\section*{Must free carbon be bulk graphite?}

\textbf{Student:} Free carbon appears at the SiC--SiO$_2$ boundary when its activity reaches one. I see no assumption there.

\textbf{Lecturer:} Let us find it. Take SiC and SiO$_2$ as pure phases in local equilibrium with ideal-gas oxygen at pressure $p$. The activities $a_{\mathrm{Si}}$ and $a_{\mathrm{C}}$ refer to bulk silicon and bulk graphite at temperature $T$. Let $\Delta G_f<0$ be the molar Gibbs energy of forming SiC from these two, and $p_1$ the oxygen pressure at which bulk silicon and SiO$_2$ coexist. The equilibria Si + O$_2$ = SiO$_2$ and Si + C = SiC give
\begin{equation}
a_{\mathrm{Si}}=\frac{p_1}{p},\qquad a_{\mathrm{Si}}a_{\mathrm{C}}=e^{\Delta G_f/RT}.
\end{equation}
Eliminating $a_{\mathrm{Si}}$,
\begin{equation}
a_{\mathrm{C}}=\frac{p}{p_2},\qquad p_2=p_1e^{-\Delta G_f/RT}.
\end{equation}
Bulk silicon is absent for $a_{\mathrm{Si}}<1$ and bulk graphite for $a_{\mathrm{C}}<1$, so the window is $p_1<p<p_2$. The assumption enters in the second condition: free carbon is taken to be bulk, with no interface energy.

\textbf{Student:} Then drop it. What does a small cluster change?

\textbf{Lecturer:} Let the cluster be a strain-free sphere of radius $s$, with graphite's bulk Gibbs energy inside, molar volume $V$ and a net interface energy $\gamma$ per area that is independent of $s$. It holds $n$ moles, with $nV=\frac{4}{3}\pi s^3$. Forming it from carbon at activity $a_{\mathrm{C}}$ changes the Gibbs energy by
\begin{equation}
G=4\pi s^2\gamma-nRT\ln a_{\mathrm{C}},\qquad
\frac{dG}{dn}=\frac{2\gamma V}{s}-RT\ln a_{\mathrm{C}}.
\end{equation}
A cluster shrinks while $dG/dn>0$. If no cluster exceeds radius $r$, all of them shrink for $p<p_2(r)$, where
\begin{equation}
p_2(r)=p_2e^{\varepsilon}=p_2\left(1+\varepsilon+\dots\right),\qquad
\varepsilon=\frac{2\gamma V}{rRT}.
\end{equation}
The first correction to the upper limit is therefore $+\varepsilon p_2$.

\textbf{Student:} But above $p_2$ bulk graphite still has the lower Gibbs energy. You have not widened the equilibrium window.

\textbf{Lecturer:} Correct: $r\to\infty$ returns $p_2$. The wider window is conditional on no cluster passing $r$, even by fluctuation. For $a_{\mathrm{C}}>1$, a cluster with $s>2\gamma V/(RT\ln a_{\mathrm{C}})$ has $dG/dn<0$ and grows.

\textbf{Student:} Does $a_{\mathrm{C}}=p/p_2$ survive?

\textbf{Lecturer:} Yes, with the old $p_2$, because its derivation used no carbon phase. At the new limit $a_{\mathrm{C}}=e^{\varepsilon}$. The lower limit also stays, since silicon is still treated as bulk.

\textbf{Student:} And the size for cubic SiC/SiO$_2$ at 1100~$^\circ$C?

\textbf{Lecturer:} For a model of that boundary, assume $\gamma=0.5$~J/m$^2$, $V=5$~cm$^3$/mol, $r=5$~nm and $\Delta G_f=-60$~kJ/mol. Then
\begin{equation}
\varepsilon=0.0876.
\end{equation}
The upper limit rises by 8.76\,\% to first order and by 9.15\,\% with the full exponential. The ratio of upper to lower limit goes from 192 to 209 with the full exponential.

\textbf{Student:} How much is that on a logarithmic pressure scale?

\textbf{Lecturer:} The width $\ln(p_2/p_1)=-\Delta G_f/RT$ gains $\varepsilon$, a relative increase of
\begin{equation}
\frac{2\gamma V}{r|\Delta G_f|}=1.67\,\%.
\end{equation}
These numbers belong to the model. Within it, halving $r$ doubles $\varepsilon$.

The expansion of $p_2(r)=p_2e^{\varepsilon}$ to first order in $\varepsilon$ is plotted as the upper limit relative to its bulk value, against the largest cluster radius $r$, with 1100~$^\circ$C, $\gamma=0.5$~J/m$^2$ and $V=5$~cm$^3$/mol held fixed. Both curves approach the bulk limit as $r$ grows, while at small $r$ the first-order result falls visibly below the full exponential.

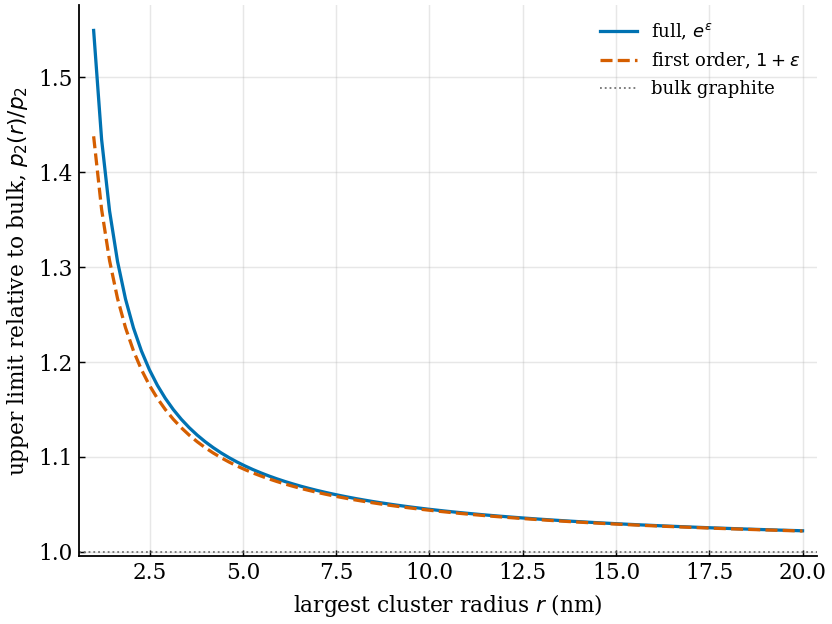

